# Methyl radicals and the ratio [H]/[H₂]: response to changed conditions

## Setting and conventions

- Ideal gas at 1500 K near a diamond substrate.
- Carbon species counted: CH₄, CH₃, CH₂, CH, C. Their total concentration $C_\text{tot}$ is fixed.
- An independent source of H atoms sets the ratio $r=[\mathrm{H}]/[\mathrm{H_2}]$. Thus $r$ and $T$ can be varied separately.
- Index $n$ = number of hydrogens removed from CH₄. Methane has $n=0$, methyl $n=1$, bare carbon $n=4$.
- Four abstraction steps are equilibrated:

$$\mathrm{CH}_{5-n}+\mathrm{H}\rightleftharpoons \mathrm{CH}_{4-n}+\mathrm{H_2},\qquad K_n=\frac{[\mathrm{CH}_{4-n}][\mathrm{H_2}]}{[\mathrm{CH}_{5-n}][\mathrm{H}]},\qquad n=1,\dots,4.$$

Each step has two molecules on either side. So $K_n$ is dimensionless and independent of the standard pressure:

$$K_n=\exp\!\left(\frac{\Delta S_n}{R}-\frac{\Delta H_n}{RT}\right).$$

$\Delta$ means products minus reactants, so negative $\Delta H_n$ is exothermic. The enthalpies and entropies below are assumed, and taken as independent of temperature. All numerical results are those of this model gas.

| Step $n$ | Change | $\Delta H_n$ (kJ/mol), assumed | $\Delta S_n$ (J/(mol K)), assumed | $K_n$ at 1500 K |
|---|---|---|---|---|
| 1 | CH₄ → CH₃ | 5 | 25 | 13.5 |
| 2 | CH₃ → CH₂ | 25 | 15 | 0.818 |
| 3 | CH₂ → CH | −10 | 5 | 4.07 |
| 4 | CH → C | −100 | −10 | 912 |

## The result

**Composition.** Multiply the equilibria up to step $n$. With $B_0=1$ and $B_n=K_1K_2\cdots K_n$, the fraction of carbon in species $n$ is

$$x_n=\frac{B_n r^n}{Z},\qquad Z=\sum_{m=0}^{4}B_m r^m .$$

**Slope.** Since $d\ln Z/d\ln r=\sum_n n\,x_n=\langle n\rangle$,

$$\frac{d\ln x_1}{d\ln r}=1-\langle n\rangle .$$

**Uniqueness.** A second derivative gives the variance:

$$\frac{d\langle n\rangle}{d\ln r}=\langle n^2\rangle-\langle n\rangle^2=\sigma^2>0 .$$

So $\langle n\rangle$ rises strictly, from 0 at $r\to0$ to 4 at $r\to\infty$. It passes 1 once. There the slope of $x_1$ changes from positive to negative.

> **The methyl fraction has a single maximum, at the ratio $r^*$ for which the mean number of hydrogens removed per carbon is one: $\langle n\rangle=1$.**

**Equation for $r^*$.** Write $\langle n-1\rangle=0$ and multiply by $Z$:

$$B_2r^2+2B_3r^3+3B_4r^4=1. \tag{1}$$

In fractions, the same condition reads

$$x_0=x_2+2x_3+3x_4. \tag{2}$$

Methane on one side balances the over-stripped species on the other, each weighted by its distance from methyl.

**Starting point.** The root of (1) is $r^*=$ 0.0528. The composition there:

| CH₄ | CH₃ | CH₂ | CH | C |
|---|---|---|---|---|
| 48.3 % | 34.5 % | 1.49 % | 0.320 % | 15.4 % |

The variance is $\sigma^2=$ 1.90. Bare carbon supplies 95.6 % of the right side of (2). In this model the competitor that ends the rise of methyl is therefore C, not CH₂.

## The question

The gas sits at the methyl peak. One condition or parameter is changed, the others are held. Which way, and how far, do $r^*$ and the methyl fraction move?

1. The total carbon concentration is doubled.
2. $[\mathrm{H_2}]$ is doubled at fixed $[\mathrm{H}]$; or $[\mathrm{H}]$ is doubled at fixed $[\mathrm{H_2}]$.
3. The enthalpy of one abstraction step is lowered by 10 kJ/mol.
4. The gas temperature is changed to 1400 K or 1600 K.

## A tool for small changes

Changes 3 and 4 alter the products $B_n$. Let a small parameter change $dp$ give $d\ln B_n=\beta_n\,dp$. Then

$$d\ln x_n=\beta_n\,dp+n\,d\ln r-\langle\beta\rangle\,dp-\langle n\rangle\,d\ln r .$$

Multiply by $n\,x_n$ and sum:

$$d\langle n\rangle=\sigma^2\,d\ln r+\big(\langle n\beta\rangle-\langle n\rangle\langle\beta\rangle\big)dp .$$

The peak keeps $\langle n\rangle=1$, so $d\langle n\rangle=0$ along it:

$$\frac{d\ln r^*}{dp}=-\frac{1}{\sigma^2}\sum_n (n-1)\,x_n\beta_n. \tag{3}$$

For the height, set $n=1$ in $d\ln x_n$. The terms in $d\ln r$ cancel:

$$\frac{d\ln x_1^*}{dp}=\beta_1-\langle\beta\rangle. \tag{4}$$

Consequence: to first order, the peak height responds as the methyl fraction does at fixed $r$. The top is flat, so re-tuning $r$ adds a second-order gain.

## Change 1: more carbon

**Reasoning.** Every step converts one carbon species into one other. Doubling all five carbon concentrations leaves each $K_n$ relation satisfied at the same $r$. Predicted: no shift of $r^*$, no change of fraction.

**Calculation.** Neither $x_n$ nor (1) contains $C_\text{tot}$. With $r$ and $T$ held:

- $r^*$: factor 1.
- $x_1$: factor 1.
- $[\mathrm{CH_3}]=x_1C_\text{tot}$: factor 2.

The same argument covers a rise in total pressure that scales all concentrations alike, since $r$ is then unchanged.

## Change 2: the ratio leaves its optimum

**Reasoning, sign.** The $K_n$ are untouched, so $r^*$ stays. The actual ratio moves: doubling $[\mathrm{H_2}]$ halves $r$, doubling $[\mathrm{H}]$ doubles it. The maximum is unique, so methyl falls in both cases.

**Reasoning, which loss is larger.** Multiply $r$ by a factor $s$, starting at the peak. Relative to methyl, species $n$ gains a factor $s^{\,n-1}$. Hence

$$\frac{x_1(s r^*)}{x_1(r^*)}=\frac{1}{D(s)},\qquad D(s)=\sum_n x_n s^{\,n-1}, \tag{5}$$

with the $x_n$ taken at the peak.

- Doubling $r$: methane counts half, bare carbon counts eightfold.
- Halving $r$: methane counts double, bare carbon counts one eighth.

Take the difference, and remove $x_0$ with (2):

$$D(2)-D(\tfrac12)=\tfrac34x_3+\tfrac{27}{8}x_4>0 .$$

Predicted: too much atomic hydrogen costs more methyl than too little, by the same factor of 2. The inequality holds for any positive $K_n$.

**Calculation.** Insert the peak composition in (5):

| Change | $r/r^*$ | Methyl, relative to peak | Methyl fraction |
|---|---|---|---|
| $[\mathrm{H_2}]$ doubled | 1/2 | 0.747 | 25.8 % |
| none | 1 | 1 | 34.5 % |
| $[\mathrm{H}]$ doubled | 2 | 0.538 | 18.6 % |

**Remedy.** After doubling $[\mathrm{H_2}]$, the peak is recovered by doubling $[\mathrm{H}]$ as well. The optimum fixes a ratio, not a concentration of H atoms.

## Change 3: one step becomes easier

Lowering $\Delta H_j$ by 10 kJ/mol at 1500 K multiplies $K_j$ by $\lambda=$ 2.23. The other three constants are held.

**Reasoning, position.** A larger $K_j$ raises $B_n$ for every $n\ge j$. The left side of (1) grows at given $r$, so its root moves down. Predicted: $r^*$ falls, whichever step is eased.

Steps 1 and 2 deserve a closer look. Equation (1) contains $B_2$, $B_3$ and $B_4$, and in each of them $K_1$ and $K_2$ occur as the product $K_1K_2$. Predicted: easing step 1 and easing step 2 shift $r^*$ by exactly the same factor.

**Reasoning, height.**

- Step 1 eased: methane loses weight against all other species. A competitor of methyl is weakened, so the peak rises.
- Step 2, 3 or 4 eased: species beyond methyl gain weight, methyl itself does not. The peak falls.
- The fall is largest for step 2, which favours CH₂, CH and C together. It is smallest for step 4, which favours C alone.

Easing step 1 and easing step 2 move the methyl peak to the same lower ratio, but the first raises the peak and the second lowers it. The curves give the methyl fraction against $r$ at 1500 K for the unchanged gas and with either $\Delta H_1$ or $\Delta H_2$ lowered by 10 kJ/mol, the other three constants held. The vertical lines mark $r^*$ before and after the change.

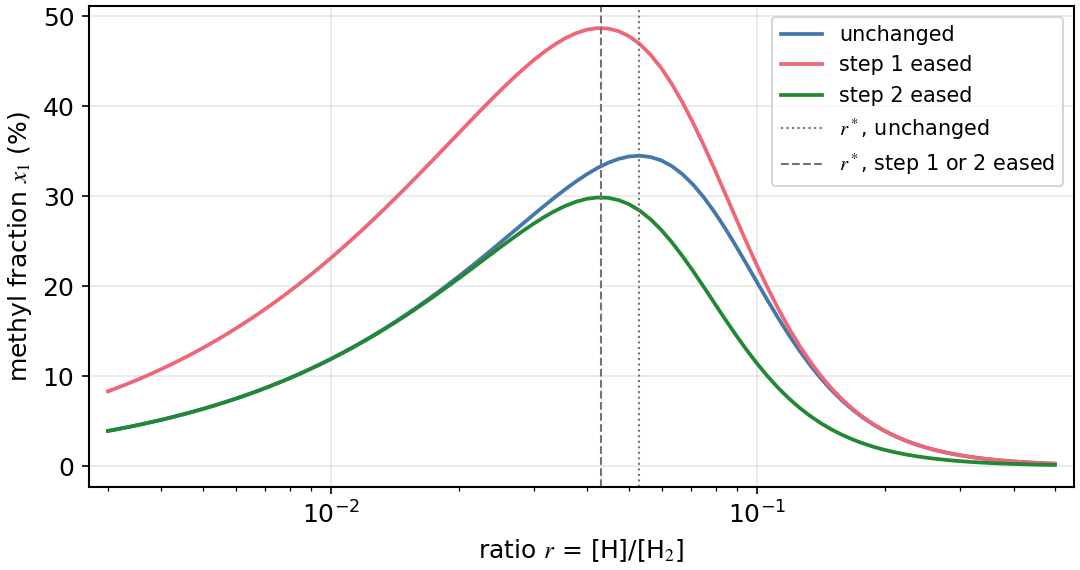

**Calculation, small changes.** Take $p=\ln K_j$. Then $\beta_n=1$ for $n\ge j$ and $\beta_n=0$ otherwise. Define $a_j=d\ln r^*/d\ln K_j$ and $b_j=d\ln x_1^*/d\ln K_j$. Equations (3), (4) and (2) give

$$a_1=a_2=-\frac{x_0}{\sigma^2},\qquad a_3=-\frac{2x_3+3x_4}{\sigma^2},\qquad a_4=-\frac{3x_4}{\sigma^2},$$

$$b_1=x_0,\qquad b_2=-(x_2+x_3+x_4),\qquad b_3=-(x_3+x_4),\qquad b_4=-x_4 .$$

**Calculation, full change.** The first-order estimates are $\lambda^{a_j}$ and $\lambda^{b_j}$. The columns marked "root" solve (1) anew with the changed constant.

| Eased step | $a_j$ | $r^*$ factor, $\lambda^{a_j}$ | $r^*$ factor, root | $b_j$ | $x_1^*$ factor, $\lambda^{b_j}$ | $x_1^*$ factor, root |
|---|---|---|---|---|---|---|
| 1 | −0.255 | 0.815 | 0.815 | 0.483 | 1.47 | 1.41 |
| 2 | −0.255 | 0.815 | 0.815 | −0.172 | 0.871 | 0.866 |
| 3 | −0.247 | 0.820 | 0.820 | −0.157 | 0.882 | 0.877 |
| 4 | −0.244 | 0.823 | 0.822 | −0.154 | 0.884 | 0.879 |

**Check by a sum rule.** Ease all four steps by the same $\lambda$. Then $B_nr^n$ becomes $B_n(\lambda r)^n$, so the whole composition is the old one at $\lambda r$. Therefore $r^*$ is divided by $\lambda$ and the height is unchanged. The exponents must obey

$$\sum_j a_j=-1,\qquad \sum_j b_j=0 .$$

Both follow from the formulas above: the second is (2), and the first uses $\sigma^2=x_0+x_2+4x_3+9x_4$ together with (2).

## Change 4: the gas becomes hotter or colder

**Reasoning, position.** Bare carbon dominates the right side of (2). Keep the $B_4$ term alone in (1):

$$r^*\approx(3B_4)^{-1/4}.$$

The omitted terms are positive, so this estimate lies above the true root. Its value is 0.0534, against 0.0528.

Removing all four hydrogens has the enthalpy $H_4=\Delta H_1+\Delta H_2+\Delta H_3+\Delta H_4=$ −80 kJ/mol. It is exothermic, so heating lowers $B_4$. More atomic hydrogen is then needed to reach $\langle n\rangle=1$. Predicted: $r^*$ rises with temperature, with

$$\frac{r^*(T)}{r^*(T_0)}\approx\exp\!\left[\frac{H_4}{4R}\left(\frac1T-\frac1{T_0}\right)\right].$$

From $T_0=$ 1500 K to 1600 K this is a factor of 1.11; to 1400 K it is 0.892.

**Reasoning, height.** The two largest competitors are methane and bare carbon.

- CH₄ → CH₃ is endothermic. Heating shifts weight from methane to methyl.
- CH₃ → C is exothermic. Heating shifts weight from bare carbon back to methyl.

Both favour methyl. CH₂ and CH gain against methyl on heating, but together they hold less carbon than C does. Predicted: the peak rises with temperature.

**Calculation, small changes.** Let $H_n=\Delta H_1+\dots+\Delta H_n$ and $H_0=0$. With $p=\ln T$, $\beta_n=H_n/(RT)$. Equations (3) and (4) become

$$\frac{d\ln r^*}{d\ln T}=-\frac{x_2H_2+2x_3H_3+3x_4H_4}{RT\,\sigma^2},\qquad \frac{d\ln x_1^*}{d\ln T}=\frac{H_1-\langle H\rangle}{RT}.$$

At 1500 K the values are 1.54 and 1.21. Both are positive, as predicted. A temperature rise of 1 % moves $r^*$ up by about 1.54 % and the peak fraction, in relative terms, by about 1.21 %.

**Calculation, full change.** Recompute the four $K_n$ and solve (1):

| $T$ (K) | $r^*$ | $r^*$ factor | Peak methyl fraction | Methyl fraction with $r$ left at its 1500 K optimum |
|---|---|---|---|---|
| 1400 | 0.0472 | 0.895 | 31.6 % | 31.1 % |
| 1500 | 0.0528 | 1 | 34.5 % | 34.5 % |
| 1600 | 0.0580 | 1.10 | 37.1 % | 36.8 % |

**Is re-tuning worth it?** The second derivative of $\ln x_1$ with respect to $\ln r$ is $-\sigma^2$. Leaving $r$ off its new optimum by $\delta=\ln(r^*_\text{new}/r^*_\text{old})$ costs, to second order, the relative amount $\tfrac12\sigma^2\delta^2$. With $\sigma^2$ from the starting peak, this is 0.86 % at 1600 K. The table entries give 0.76 %. The gain from heating itself, at fixed $r$, is 6.7 %.

## Answers in one view

| Change | $r^*$ | Methyl fraction |
|---|---|---|
| $C_\text{tot}$ doubled | unchanged | unchanged |
| $[\mathrm{H_2}]$ doubled, $[\mathrm{H}]$ held | unchanged | falls |
| $[\mathrm{H}]$ doubled, $[\mathrm{H_2}]$ held | unchanged | falls further |
| Step 1 eased | falls | peak rises |
| Step 2 eased | falls by the same factor | peak falls |
| Step 3 or 4 eased | falls | peak falls |
| $T$ raised to 1600 K | rises | peak rises |
| $T$ lowered to 1400 K | falls | peak falls |